\section*{Response of a hydrogen leak jet to its source conditions}

\paragraph{Question.}
Pure hydrogen leaves a tube of inner diameter $d=2$~mm at speed $U_0=400$~m/s and exit temperature $T_0=300$~K. It enters still air at $T_a=300$~K. How does the hydrogen mole fraction $X$ at the distance $z=0.5$~m respond to each of these changes, made one at a time?
\begin{enumerate}
\item[(a)] The exit speed rises to 800~m/s.
\item[(b)] The diameter shrinks to 1~mm.
\item[(c)] The exit temperature rises to 600~K.
\item[(d)] The source becomes a hydrogen--nitrogen mixture with hydrogen mole fraction $x=0.5$.
\end{enumerate}

\paragraph{Premises.}
The jet is steady, round, turbulent and free of buoyancy. Its profiles are top-hat, with radius $b=\beta z$ and an assumed $\beta=0.16$ in every case; $z$ starts where $b$ extrapolates to zero. The gases are ideal, and the pressure is uniform. With an assumed heat-capacity ratio $\gamma=1.4$, the sound speed $\sqrt{\gamma k_B T_0/m_0}$ at 300~K is 1320~m/s in hydrogen and 482~m/s in the mixture, so all exits are subsonic. Here $m_0$ is the mean molecular mass of the source gas, and $m_a=29$~amu is the assumed value for air.

\paragraph{Dilution law.}
Far downstream the released gas is dilute, so the jet has the density $\rho_a$ and temperature $T_a$ of the air. Conservation of momentum flux gives the local speed $u$:
\begin{equation}
\rho_0U_0^2\frac{\pi d^2}{4}=\rho_a u^2\pi b^2
\quad\Rightarrow\quad
u=\frac{U_0d}{2b}\sqrt{\frac{\rho_0}{\rho_a}} .
\end{equation}
Conservation of hydrogen molecules, with number density $p/(k_BT)$, reads
\begin{equation}
\frac{x}{T_0}\,U_0\frac{\pi d^2}{4}=\frac{X}{T_a}\,u\,\pi b^2 .
\end{equation}
Inserting $u$ and $\rho_0/\rho_a=m_0T_a/(m_aT_0)$ yields
\begin{equation}
X=\frac{x\,d}{2\beta z}\,\frac{T_a}{T_0}\sqrt{\frac{\rho_a}{\rho_0}}
=\frac{x\,d}{2\beta z}\sqrt{\frac{m_aT_a}{m_0T_0}} .
\end{equation}
For pure hydrogen ($x=1$) the mass fraction is $Y=Xm_0/m_a=d\sqrt{\rho_0/\rho_a}/(2\beta z)$.

\paragraph{Prediction by reasoning.}
The mole fraction compares the hydrogen released with the air carried by the jet. At fixed $z$, the air flow scales as the square root of the exit momentum flux.
\begin{enumerate}
\item[(a)] Release and air flow both double: $X$ stays the same.
\item[(b)] Release falls to a quarter, air flow to a half: $X$ halves.
\item[(c)] Doubling $T_0$ halves the molecular release and the momentum flux. The air flow falls by $\sqrt2$, so $X$ also falls by $\sqrt2$.
\item[(d)] The hydrogen release halves, while the heavier mixture carries more momentum and draws in more air: $X$ falls to less than half.
\end{enumerate}

\paragraph{Calculation.}
With molecular masses of 2.016~amu for hydrogen and 28.014~amu for nitrogen, the mixture has $m_0=15.0$~amu. The law gives
\begin{center}
\begin{tabular}{lcc}
Case & $X$ (\%) & $X/X_{\text{initial}}$\\ \hline
Initial & 4.74 & 1\\
(a) faster exit & 4.74 & 1\\
(b) narrower tube & 2.37 & 0.500\\
(c) hotter source & 3.35 & 0.707\\
(d) nitrogen mixture & 0.869 & 0.183
\end{tabular}
\end{center}

Case (c) shows why the factor $T_a/T_0$ matters. The equal-temperature form $X=d\sqrt{\rho_a/\rho_0}/(2\beta z)$, used with the density of the hot gas, would give a rise by $\sqrt2$ instead of a fall by $\sqrt2$. Heating lowers $\rho_0$ without lowering the molecular mass, so density alone does not fix the mole fraction.

The exit temperature $T_0$ is varied in the plot for pure hydrogen, with $d=2$~mm, $z=0.5$~m, $T_a=300$~K and $\beta=0.16$ held fixed. The dilution law and the equal-temperature form agree at $T_0=T_a$, then separate steadily: the first falls with heating, while the second rises.

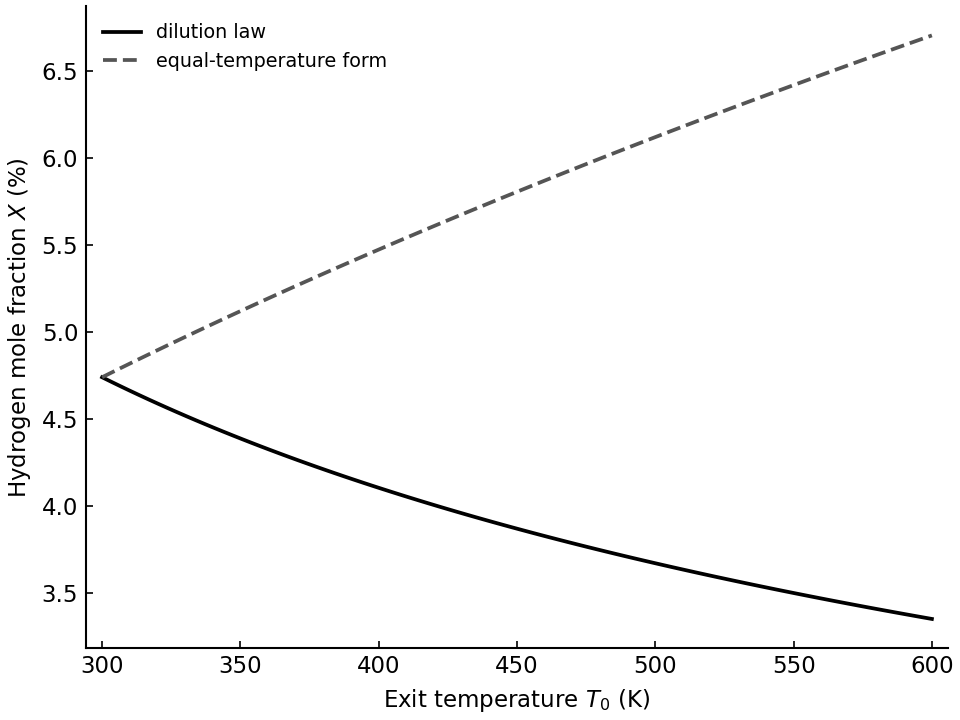

